\section{Existence and uniqueness of the censored Weibull likelihood estimate}

\subsection{Premises and notation}

A set of $n$ gate stacks is held under the same constant stress, each stack on its own measuring channel. Channel $i$ yields a recorded time $t_i>0$ and a mark that says how the record ended. The record is a failure if the dielectric broke down at $t_i$. It is right-censored if the stack was still unbroken when observation stopped at $t_i$, either because the probe contact was lost or because the planned end of the test was reached. The set of failures is called $\mathcal F$, and their number is $r$. The derivation uses four premises.

\begin{enumerate}
\item The breakdown times $X_i$ are independent and follow one Weibull law with slope $b>0$ and scale $\eta>0$.
\item The contact-fault times $K_i$ are independent of one another and of all breakdown times, and their distribution does not contain $b$ or $\eta$.
\item The planned end $\tau$ is fixed before the test.
\item At least one failure is recorded, $r\ge 1$.
\end{enumerate}

All times, including $\eta$, are divided by one fixed reference time, so that they are pure numbers and their logarithms are defined. The symbol $\ln$ is the natural logarithm. The probability of surviving beyond $t$ and the density of the breakdown time are
\begin{equation}
S(t)=\exp\!\left[-\left(\frac{t}{\eta}\right)^{b}\right],\qquad
f(t)=-\frac{dS}{dt}=\frac{b}{\eta}\left(\frac{t}{\eta}\right)^{b-1}
\exp\!\left[-\left(\frac{t}{\eta}\right)^{b}\right].
\label{eq:weibull}
\end{equation}

The claim to be proved is this. The likelihood has a maximum at finite $b$ and $\eta$ if and only if at least one failure occurred before the longest recorded time. The maximum is then unique, and its slope is the single root of
\begin{equation}
\frac{\sum_{i=1}^{n}t_i^{\,b}\ln t_i}{\sum_{i=1}^{n}t_i^{\,b}}-\frac1b
=\frac1r\sum_{i\in\mathcal F}\ln t_i .
\label{eq:claim}
\end{equation}
The sums on the left run over all channels, failed and censored. The mean on the right runs over the failures.

\subsection{Likelihood of the records}

Let a contact-fault time have density $k(t)$ and survival probability $G(t)$, so that $k=-dG/dt$ and $G(0)=1$. One channel can end in three ways. Because $X$ and $K$ are independent, the corresponding probability densities, and the probability of the third outcome, are products:
\begin{equation}
\begin{aligned}
\text{breakdown at } t<\tau:&\quad f(t)\,G(t),\\
\text{contact lost at } t<\tau:&\quad k(t)\,S(t),\\
\text{unbroken at } \tau:&\quad S(\tau)\,G(\tau).
\end{aligned}
\label{eq:cases}
\end{equation}
The first line requires that the contact outlast the breakdown time $t$, and the second that the dielectric outlast the contact-fault time $t$. The three outcomes exhaust the possibilities. Indeed $fG+kS=-d(SG)/dt$, whose integral from $0$ to $\tau$ is $1-S(\tau)G(\tau)$, and adding the third line gives one.

The factors $G$ and $k$ do not contain $b$ or $\eta$ and therefore do not affect the position of a maximum. What remains is a factor $f(t_i)$ for each failure and a factor $S(t_i)$ for each censored channel. From Eq.~\eqref{eq:weibull},
\begin{equation}
\ln f(t)=\ln b-b\ln\eta+(b-1)\ln t-\left(\frac t\eta\right)^b,
\qquad
\ln S(t)=-\left(\frac t\eta\right)^b .
\end{equation}
The last term is common to both kinds of record. With the abbreviation
\begin{equation}
m=\frac1r\sum_{i\in\mathcal F}\ln t_i ,
\label{eq:m}
\end{equation}
the log-likelihood, up to a constant, is
\begin{equation}
\ell(b,\eta)=r\ln b-rb\ln\eta+(b-1)\,r\,m
-\sum_{i=1}^{n}\left(\frac{t_i}{\eta}\right)^b .
\label{eq:loglik}
\end{equation}

The premise $r\ge1$ is needed. For $r=0$ the log-likelihood would be $-\sum_i(t_i/\eta)^b$. This is negative at every finite $\eta$ and tends to its supremum, zero, as $\eta\to\infty$ at fixed $b$, so no finite pair attains the supremum.

\subsection{The scale at fixed slope}

Define the sums
\begin{equation}
S_0(b)=\sum_{i=1}^{n}t_i^{\,b},\qquad
S_1(b)=\sum_{i=1}^{n}t_i^{\,b}\ln t_i,\qquad
S_2(b)=\sum_{i=1}^{n}t_i^{\,b}(\ln t_i)^2 .
\end{equation}
Since $d(t^b)/db=t^b\ln t$, they obey $S_0'=S_1$ and $S_1'=S_2$. At fixed $b$, Eq.~\eqref{eq:loglik} gives
\begin{equation}
\frac{\partial\ell}{\partial\eta}
=-\frac{rb}{\eta}+\frac b\eta\,\frac{S_0(b)}{\eta^{b}}
=\frac b\eta\left[\frac{S_0(b)}{\eta^{b}}-r\right].
\end{equation}
The bracket falls strictly as $\eta$ grows, and it vanishes at
\begin{equation}
\eta(b)=\left[\frac{S_0(b)}{r}\right]^{1/b}.
\label{eq:eta}
\end{equation}
The derivative is positive below $\eta(b)$ and negative above it. Hence $\eta(b)$ is the unique maximiser at the given slope, and
\begin{equation}
\ell(b,\eta)\le \ell\bigl(b,\eta(b)\bigr)\equiv\ell_{\rm p}(b),
\label{eq:profilebound}
\end{equation}
with equality if and only if $\eta=\eta(b)$. The function $\ell_{\rm p}$ is the profile log-likelihood. A maximum over two parameters has thus been reduced to a maximum over $b$.

\subsection{The slope equation}

Equation~\eqref{eq:eta} implies $b\ln\eta(b)=\ln[S_0(b)/r]$ and $\sum_i[t_i/\eta(b)]^b=r$. Inserting both in Eq.~\eqref{eq:loglik} yields
\begin{equation}
\ell_{\rm p}(b)=r\ln b-r\ln\frac{S_0(b)}{r}+(b-1)\,r\,m-r .
\label{eq:profile}
\end{equation}
Differentiation, with $S_0'=S_1$, gives
\begin{equation}
\ell_{\rm p}'(b)=r\left[\frac1b-\frac{S_1(b)}{S_0(b)}+m\right]
=r\,[\,m-L(b)\,],\qquad
L(b)=\frac{S_1(b)}{S_0(b)}-\frac1b .
\label{eq:score}
\end{equation}
The profile is stationary where $L(b)=m$, which is Eq.~\eqref{eq:claim}.

The root does not depend on the reference time. If every $t_i$ is multiplied by a constant $a>0$, the factor $a^b$ cancels in $S_1/S_0$, and both $S_1/S_0$ and $m$ increase by $\ln a$. The equation for $b$ is unchanged, while $\eta(b)$ is multiplied by $a$.

\subsection{The left side rises with the slope}

Introduce weights that are positive and sum to one,
\begin{equation}
p_i(b)=\frac{t_i^{\,b}}{S_0(b)},\qquad
M(b)=\sum_{i=1}^{n}p_i(b)\ln t_i=\frac{S_1(b)}{S_0(b)} .
\end{equation}
The quotient rule gives
\begin{equation}
M'(b)=\frac{S_2}{S_0}-\left(\frac{S_1}{S_0}\right)^2
=\sum_{i=1}^{n}p_i(b)\,\bigl[\ln t_i-M(b)\bigr]^2\ge0 .
\label{eq:variance}
\end{equation}
The second equality follows by expanding the square: the cross term contributes $-2M^2$, the constant term $+M^2$, and $\sum_i p_i(\ln t_i)^2=S_2/S_0$. The derivative of $M$ is thus the weighted variance of the log-times. Therefore
\begin{equation}
L'(b)=M'(b)+\frac1{b^2}\ge\frac1{b^2}>0 .
\label{eq:monotone}
\end{equation}
$L$ increases strictly on the whole interval $0<b<\infty$, even when all recorded times coincide. Equation~\eqref{eq:score} then gives $\ell_{\rm p}''=-rL'<0$, so the profile log-likelihood is strictly concave. Two different roots of $L(b)=m$ are impossible.

\subsection{The end values of the left side}

Let $T=\max_i t_i$ be the longest recorded time, whether it belongs to a failure or to a censored channel, and let $q\ge1$ be the number of channels with $t_i=T$. A weighted mean cannot exceed its largest member, so $M(b)\le\ln T$ and
\begin{equation}
L(b)\le\ln T-\frac1b<\ln T\qquad(0<b<\infty).
\label{eq:upper}
\end{equation}
The middle expression tends to $-\infty$ as $b\to0^+$, and so does $L(b)$.

For large $b$, divide numerator and denominator of $M$ by $T^b$:
\begin{equation}
M(b)=\frac{q\ln T+\sum_{t_i<T}(t_i/T)^b\ln t_i}
{q+\sum_{t_i<T}(t_i/T)^b} .
\end{equation}
Each ratio $t_i/T$ in the remaining sums is below one, so its $b$-th power vanishes as $b\to\infty$. The sums have finitely many terms. Hence $M(b)\to\ln T$, and because $1/b\to0$,
\begin{equation}
\lim_{b\to0^+}L(b)=-\infty,\qquad
\lim_{b\to\infty}L(b)=\ln T .
\label{eq:limits}
\end{equation}
$L$ is continuous and strictly increasing. By the intermediate value theorem it takes each value in the open interval $(-\infty,\ln T)$ once, and by Eq.~\eqref{eq:upper} it takes no value outside that interval.

\subsection{Existence and uniqueness}

The right side $m$ is the mean log-time of the failures. No failure time exceeds $T$, so $m\le\ln T$, with equality if and only if every failure has $t_i=T$. Two cases follow.

\paragraph{At least one failure before $T$.} Here $m<\ln T$, and there is one finite root $\hat b$ of $L(b)=m$. By Eq.~\eqref{eq:score}, $\ell_{\rm p}$ increases for $b<\hat b$ and decreases for $b>\hat b$. Together with Eq.~\eqref{eq:profilebound},
\begin{equation}
\ell(b,\eta)\le\ell_{\rm p}(b)\le\ell_{\rm p}(\hat b)
=\ell(\hat b,\hat\eta),\qquad \hat\eta=\eta(\hat b).
\end{equation}
Both inequalities become equalities if and only if $b=\hat b$ and $\eta=\hat\eta$. The pair $(\hat b,\hat\eta)$ is therefore the unique global maximum over all positive slopes and scales.

\paragraph{All failures at $T$.} Here $m=\ln T$, and Eq.~\eqref{eq:upper} gives $L(b)<m$ at every finite $b$. There is no root, and $\ell_{\rm p}$ increases throughout. It is also unbounded. Since $S_0(b)\le nT^b$, Eq.~\eqref{eq:profile} gives
\begin{equation}
\ell_{\rm p}(b)\ge r\ln b-r\ln\frac nr-r\ln T-r\;\longrightarrow\;\infty
\qquad(b\to\infty).
\end{equation}
At the same time $q\,T^b\le S_0(b)\le n\,T^b$, so $\eta(b)$ lies between $T(q/r)^{1/b}$ and $T(n/r)^{1/b}$ and tends to $T$. The fitted law contracts to a step at the longest recorded time.

This proves the claim. The argument from Eq.~\eqref{eq:loglik} onward treats the $t_i$ as given positive numbers, so tied times are included.

Two consequences concern the records of a test with contact faults. First, if a channel reaches the planned end $\tau$ unbroken and at least one failure was recorded before $\tau$, then $T=\tau$ and the finite estimate exists, even for $r=1$. Second, if the times are recorded without rounding, two independent breakdown times with densities coincide with probability zero. The exceptional case then has probability zero for $r\ge2$. It remains possible for $r=1$, when the single failure outlasts every censored record.

\subsection{A bracket for the root}

The root can be enclosed by two explicit numbers. Set
\begin{equation}
z_i=\ln\frac{T}{t_i}\ge0,\qquad
\Delta=\frac1r\sum_{i\in\mathcal F}z_i=\ln T-m,\qquad
D(b)=\frac{\sum_{i=1}^{n}z_i e^{-bz_i}}{\sum_{i=1}^{n}e^{-bz_i}} .
\label{eq:z}
\end{equation}
Because $t_i^{\,b}=T^b e^{-bz_i}$ and $\ln t_i=\ln T-z_i$, one has $M(b)=\ln T-D(b)$. The slope equation $L(b)=m$ becomes
\begin{equation}
D(b)+\frac1b=\Delta .
\label{eq:reduced}
\end{equation}
Its left side equals $\ln T-L(b)$ and falls strictly with $b$.

Suppose $\Delta>0$, so that at least one $z_i$ is positive. Then $D(b)>0$, and Eq.~\eqref{eq:reduced} requires $1/\hat b<\Delta$. For the other side, the function $ze^{-bz}$ has derivative $(1-bz)e^{-bz}$ and reaches its maximum $1/(eb)$ at $z=1/b$. The $q$ channels with $z_i=0$ add nothing to the numerator of $D$ and add $q\ge1$ to its denominator. Hence $D(b)\le(n-q)/(eb)$, and Eq.~\eqref{eq:reduced} gives $\Delta\le[1+(n-q)/e]/\hat b$. The two bounds together are
\begin{equation}
b_-=\frac1\Delta<\hat b\le\frac1\Delta\left(1+\frac{n-q}{e}\right)=b_+ .
\label{eq:bracket}
\end{equation}
Bisection of Eq.~\eqref{eq:reduced} between these ends converges to $\hat b$, since its left side is continuous and strictly decreasing.

\subsection{Illustration: HfO$_2$ gate stacks with lost contacts}

Twelve HfO$_2$ gate stacks are stressed at one constant gate voltage until a planned end at 900 s. The readings below are invented for the illustration. Six stacks break down, four channels are lost to probe contact faults, and two stacks are unbroken at the planned end. The four premises stated at the outset are assumed to hold.

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
Record & \multicolumn{6}{c}{Time (s)}\\
\hline
Breakdown & 140 & 265 & 380 & 495 & 640 & 810\\
Contact lost & 105 & 230 & 350 & 560 & & \\
Unbroken at end & 900 & 900 & & & & \\
\hline
\end{tabular}
\end{center}

Here $n=12$, $r=6$ and $q=2$, and $T$ is the planned end. All six breakdowns precede $T$, so one finite estimate exists. Equation~\eqref{eq:z} gives $\Delta=$ 0.8316, and Eq.~\eqref{eq:bracket} gives the ends $b_-=$ 1.202 and $b_+=$ 5.626.

At $b_-$ the left side of Eq.~\eqref{eq:reduced} is 1.239, which is larger than $\Delta$. At $b_+$ it is 0.2399, which is smaller than $\Delta$. The root between them is
\begin{equation}
\hat b=\text{1.834} .
\end{equation}
The scale follows from Eq.~\eqref{eq:eta}. With times in units of $T$,
\begin{equation}
\hat\eta=T\left[\frac1r\sum_{i=1}^{n}\left(\frac{t_i}{T}\right)^{\hat b}\right]^{1/\hat b}
=\text{791.0}\ \text{s}.
\end{equation}

The left side of Eq.~\eqref{eq:reduced} falls with the slope and crosses the level $\Delta$ once, at $\hat b$. It is plotted for the twelve records of the table, with $T$ fixed at 900 s, between the two bounds that led to Eq.~\eqref{eq:bracket}. The lower bound meets $\Delta$ at $b_-$ and the upper bound meets it at $b_+$, so these crossings enclose the root.

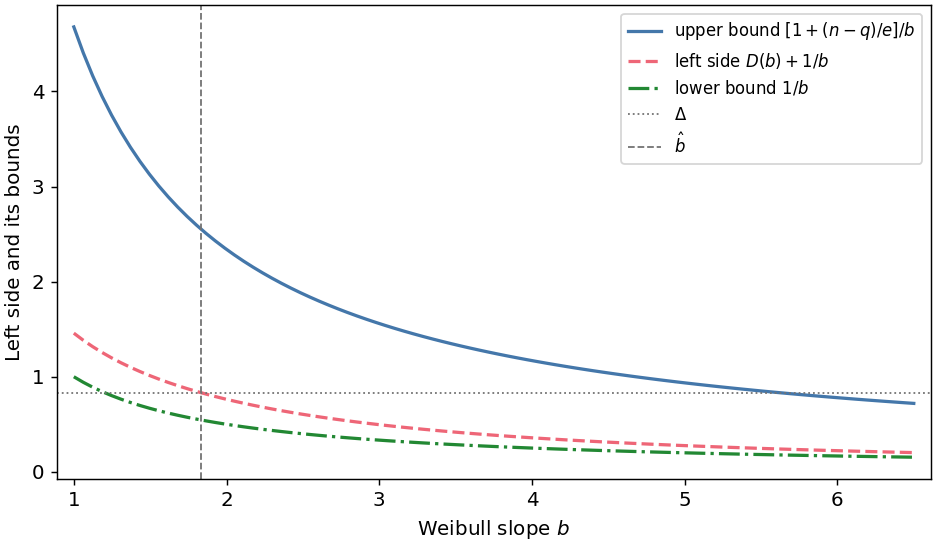

By Eq.~\eqref{eq:eta}, the scale at the slope $\hat b$ satisfies $\sum_i(t_i/\hat\eta)^{\hat b}=r$. The broken stacks contribute 2.583 to this sum, the channels with lost contacts 0.883, and the two unbroken stacks 2.534. Up to rounding the total is 6, the number of breakdowns. The lost channels thus enter the estimate through the time they spent under stress, while the mean log-time $m$ contains the six breakdowns alone.